Working notes: falling hazard of a mixed lot of SiC MOSFETs

1. What I am scaling

I mix a finite number of device groups. Group i has initial share pᵢ > 0, a finite and differentiable hazard hᵢ(t), and survival Sᵢ(t) = exp(−∫₀ᵗ hᵢ dt′). Devices within a group share one hazard, and failed devices are not replaced. The surviving fraction of the lot is S = Σ pᵢSᵢ, and the share of group i among the survivors is wᵢ = pᵢSᵢ/S.

The population hazard is h = −S′/S = Σ wᵢhᵢ, the mean over survivors, written ⟨hᵢ⟩. Differentiating ln wᵢ gives

dwᵢ/dt = wᵢ(h − hᵢ).

Then

dh/dt = Σ wᵢ dhᵢ/dt + Σ wᵢhᵢ(h − hᵢ) = ⟨dhᵢ/dt⟩ − (⟨hᵢ²⟩ − h²) = ⟨dhᵢ/dt⟩ − Var(hᵢ).

With constant hazards the first term is zero. If at least two of them differ, the variance is positive at every finite t, because every wᵢ is positive. The population hazard then falls although no device improves.

2. The two-wafer model

Group A comes from wafers with areal defect level D_A, group B from wafers with the higher level D_B. I write δ = D_B − D_A and take

hᵢ = A(kDᵢ + g₀t),

where A is the gate area, k a failure rate per defect and g₀ a wear-out coefficient common to both groups. The defect level enters as a wafer mean, so the scatter of defect counts between devices of one wafer is outside the model.

Assumed parameters of the model:
k = 10⁻⁷ s⁻¹
A = 0.1 cm²
D_A = 1 cm⁻², D_B = 21 cm⁻²
initial share of group B: p = 0.1 in a "low-share" lot, p = 0.9 in a "high-share" lot
g₀ = 4 × 10⁻¹⁵ cm⁻² s⁻², used in section 8; until then I set g₀ = 0.

All numbers below are the model's. Two rates follow: the floor a = kAD_A = 1.00 × 10⁻⁸ s⁻¹ and the contrast Δ = kAδ = 2.00 × 10⁻⁷ s⁻¹.

3. Dimensional analysis

The quantities h, t, a, Δ and p contain one dimension, time. So h/Δ can depend on Δt, a/Δ and p. The model reduces this further. Let w be the share of B among survivors, τ = Δt and r = p/(1 − p). Since S_B/S_A = e^(−τ),

w/(1 − w) = r e^(−τ), so (h − a)/Δ = w = 1/(1 + e^x), with x = τ − ln r.

The floor has dropped out, and share and time have merged into one variable x. All two-group lots with constant hazards lie on one curve.

Area scaling follows at once. Both a and Δ are proportional to A, so at fixed p, k and defect levels h/A is a function of the product At. Doubling the gate area doubles the initial hazard, quadruples the initial slope and halves every characteristic time.

4. Early and late times

The curve obeys dw/dτ = −w(1 − w), and one more derivative gives d²w/dτ² = w(1 − w)(1 − 2w). Hence for small τ

w = p − p(1 − p)τ + ½p(1 − p)(1 − 2p)τ² + …

The linear term is the variance statement of section 1: dh/dt at t = 0 is −Δ²p(1 − p). The curvature changes sign at p = ½. The singularities of w nearest to the origin are at τ = ln r ± iπ, so the series converges for τ < √(π² + ln²r).

For late times I expand in r e^(−τ):

w = r e^(−τ) − r² e^(−2τ) + …, convergent for τ > ln r.

The excess hazard h − a therefore dies as Δ r e^(−Δt), and the leading relative correction is −r e^(−Δt).

The crossover is at x = 0, that is at t* = (ln r)/Δ, where w = ½.

– For p > ½ it lies at positive time. The hazard starts at a + pΔ, falls ever more steeply until t*, where its slope is −Δ²/4, and then levels off towards a. In the high-share lot t* = 1.10 × 10⁷ s. The slope there is −1.00 × 10⁻¹⁴ s⁻², against −3.60 × 10⁻¹⁵ s⁻² at the start.
– For p < ½ it lies before t = 0. The lot starts on the decaying side, the late series converges from the first moment, and the remaining time scale is 1/Δ = 5.00 × 10⁶ s.

Check on the low-share lot, with the early form taken to τ² and the late form to two terms:

t (s) | τ | w in full | early form | late form
5 × 10⁵ | 0.100 | 0.09135 | 0.09136 | 0.09043
5 × 10⁶ | 1 | 0.03927 | 0.04600 | 0.03920
2 × 10⁷ | 4 | 0.002031 | 0.3160 | 0.002031

The last row lies beyond the convergence radius of the early series, τ = 3.83. The early form there exceeds the initial share, which a falling w cannot do.

5. Small and large share

For p → 0 at fixed τ,

w = p e^(−τ)[1 + p(1 − e^(−τ)) + …].

The correction is positive: removing B devices also shrinks the population that w is measured against.

For q = 1 − p → 0 I expand the share of the good group instead:

1 − w = q e^τ[1 − q(e^τ − 1) + …].

This limit is not uniform in time. The correction reaches the size of the leading term at e^τ = 1 + 1/q, so a small good group takes over the survivors after a time of order ln(1/q)/Δ.

The share that makes the fall steepest also moves. At time τ the variance Δ²w(1 − w) is largest for w = ½, which means p = 1/(1 + e^(−τ)). This is an even mix at the start and an ever larger initial share of B later.

One integral does not depend on Δ. From S = e^(−at)(1 − p + p e^(−Δt)),

∫₀^∞ (h − a) dt = −ln(1 − p).

It tends to p + p²/2 for small p and equals ln(1/q) near p = 1. Contrast sets when the excess is spent, and share sets how much there is: 0.105 for the low-share lot and 2.30 for the high-share lot.

6. Small and large contrast at a fixed time

Now I hold t, p and a fixed and vary Δ, for instance through δ. With u = Δt,

h − a = (1/t) · u/(1 + e^u/r).

Small contrast: h − a = pΔ − p(1 − p)Δ²t + …
Large contrast: h − a = Δ r e^(−Δt)(1 − r e^(−Δt) + …).

The excess vanishes at both ends. At small Δ group B is hardly worse than A, and at large Δ it has already failed. Setting the derivative with respect to u to zero gives (u − 1)e^u = r. The left side increases for u > 0, starting from −1, so there is one maximum. With W the principal Lambert function, defined by W(z)e^(W(z)) = z,

u_m = 1 + W(r/e), and (h − a)_max = W(r/e)/t.

So at fixed share and time the excess hazard is bounded by an envelope falling as 1/t, whatever the contrast. For small z, W = z − z² + …, so a small share gives u_m → 1 and an envelope near r/(e t). For large z, W = ln z − ln ln z + …, so the envelope grows logarithmically in r.

Changing the gate area moves Δ in the same way, although it moves the floor a too. The excess at time t is largest at A_m = u_m/(kδt). At t = 10⁷ s in the low-share lot, A_m = 0.0520 cm². The assumed gate is larger than this, so at that time a further increase of area lowers the excess. Its excess is 2.96 × 10⁻⁹ s⁻¹, below the envelope of 3.93 × 10⁻⁹ s⁻¹. For the high-share lot the envelope at the same time is 1.10 × 10⁻⁷ s⁻¹.

7. Where the excess meets the floor

The ratio ρ = Δ/a = δ/D_A is independent of area. The excess equals the floor when ρw = 1, which gives

t_f = ln[r(ρ − 1)]/Δ, provided ρ > 1/p.

For ρ < 1/p the excess lies below the floor from the start. Just above the threshold, with ρ = (1 + ε)/p, t_f = ε/[(1 − p)Δ] to first order in ε. For large ρ, Δt_f = ln(rρ) − 1/ρ + …

The low-share lot has ρ = 20 against a threshold of 10, and t_f = 3.74 × 10⁶ s.

8. Wear-out against selection

I switch g₀ on. It raises both hazards equally, so Δ and w(t) are unchanged and

h = a + Ag₀t + Δw, dh/dt = Ag₀ − Δ²w(1 − w).

The first term is the mean ageing rate and the second the variance. Their ratio brings in one new dimensionless number,

γ = Ag₀/Δ² = g₀/(k²δ²A).

It falls as 1/A, so large gates favour selection and small gates favour wear-out. The turning points are at w± = ½[1 ± √(1 − 4γ)].

– γ ≥ ¼: the hazard never falls, since w(1 − w) ≤ ¼.
– γ < ¼ and p ≤ w₋: the hazard rises at all t > 0.
– γ < ¼ and w₋ < p ≤ w₊: the hazard falls, passes a minimum and rises.
– γ < ¼ and p > w₊: it rises, falls and rises again.

The minimum is at w = w₋, which gives

Δt_min = ln r + 2 artanh√(1 − 4γ).

For p < ½ a fall requires γ < p(1 − p), or A > A_c with

A_c = g₀/[k²δ²p(1 − p)].

Just above A_c the minimum leaves t = 0 linearly: Δt_min = (1 − A_c/A)/(1 − 2p) to leading order. For A much larger than A_c, γ is small and

Δt_min = ln(r/γ) − 2γ + …, with r/γ = A/[(1 − p)²A_c].

Hence t_min shrinks as (ln A)/A. For p ≥ ½ the threshold area for a fall at some time is 4g₀/(k²δ²), from γ = ¼.

Numbers for the low-share lot:
γ = 0.0100
A_c = 0.0111 cm², below the assumed gate area
t_min = 1.19 × 10⁷ s; the small-γ form gives 1.19 × 10⁷ s
hazard at the start: 3.00 × 10⁻⁸ s⁻¹
hazard at the minimum: 1.68 × 10⁻⁸ s⁻¹

For the high-share lot the threshold area is 0.00400 cm².

The falling stretch before t_min is selection among unequal wafers: over that whole stretch each surviving device has a rising hazard. A constant-hazard projection from t_min would miss the later growth, because the variance term decays to zero while the slope tends to Ag₀ = 4.00 × 10⁻¹⁶ s⁻².

Adding the common wear-out term to the selection result, h = a + Ag₀t + Δw, gives the hazards plotted here against time for the low-share lot (p = 0.1) and the high-share lot (p = 0.9), with A = 0.1 cm² and k, g₀ and the defect levels as in section 2. The hazards of the two groups rise throughout, yet the hazard of each lot first falls, passes a minimum and then rises close to the line of group A. The high-share lot starts near group B and reaches its minimum later.

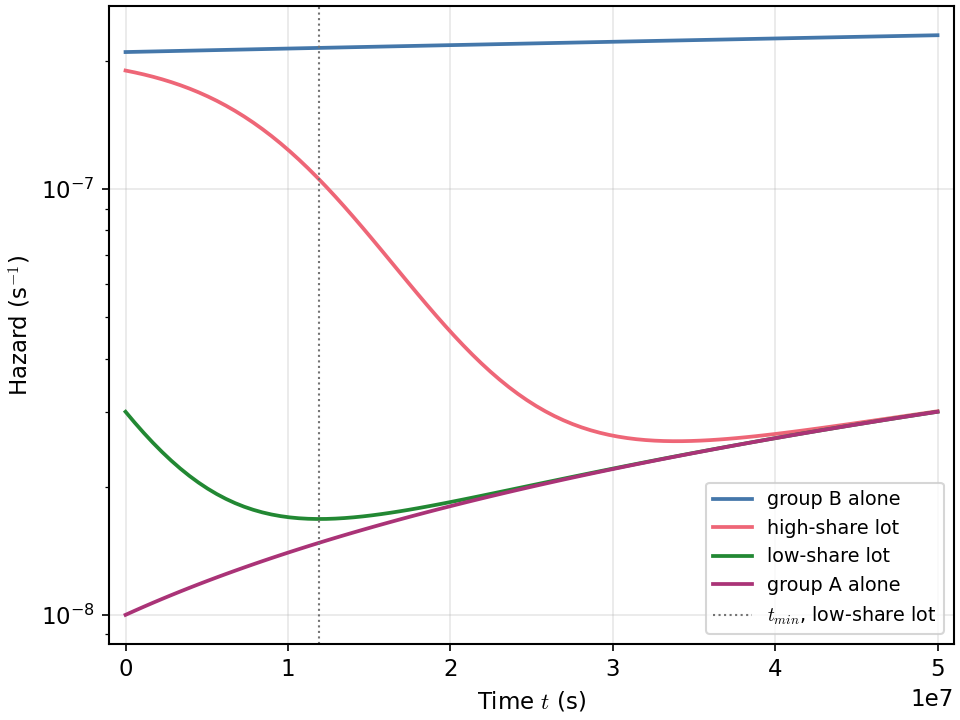

